# Choosing a muonic atom for a one-orbital calculation

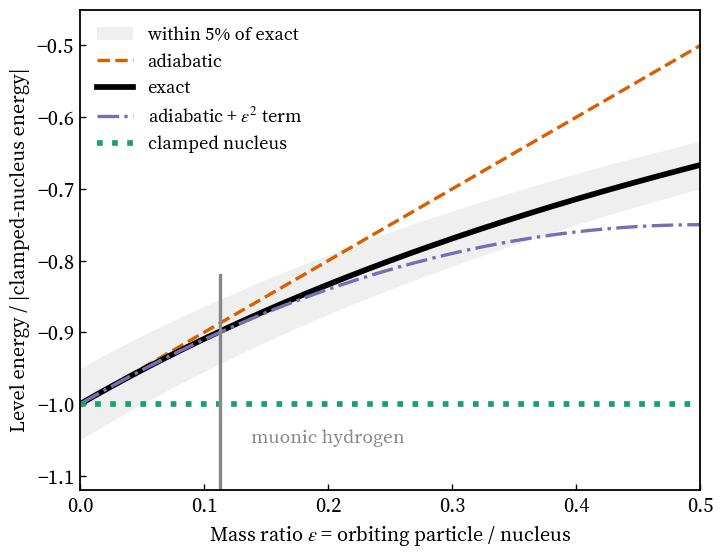

Suppose you want a muonic atom whose binding energy an adiabatic calculation gives to 1%. Such a calculation keeps a single clamped-nucleus orbital, carried along with the nucleus, and includes the kinetic energy this gives the nucleus. How heavy must the nucleus be?

The grey band allows 5%. Follow the orange dashed line to where it leaves the band through the upper edge: $\epsilon = 0.22 \pm 0.01$.

The orange line already has the correct initial slope, and for a Coulomb level its fractional error grows as $\epsilon^2$. Cutting the error fivefold therefore means dividing $\epsilon$ by $\sqrt5$:

$$\epsilon_{1\%} = \frac{0.22}{\sqrt5} \approx 0.098 \pm 0.005$$

The nucleus must outweigh the orbiting particle by a factor of

$$\frac{1}{\epsilon_{1\%}} \approx 10.2 \pm 0.5$$

Now read the grey line's position on the horizontal axis. Muonic hydrogen misses the limit, by more than the reading error. A deuteron has about twice the proton's mass, which halves that $\epsilon$ and brings it well inside. Choose muonic deuterium, or keep hydrogen and add the $\epsilon^2$ term.

The limit covers nuclear-mass effects only, for a nonrelativistic atom at rest with a point nucleus.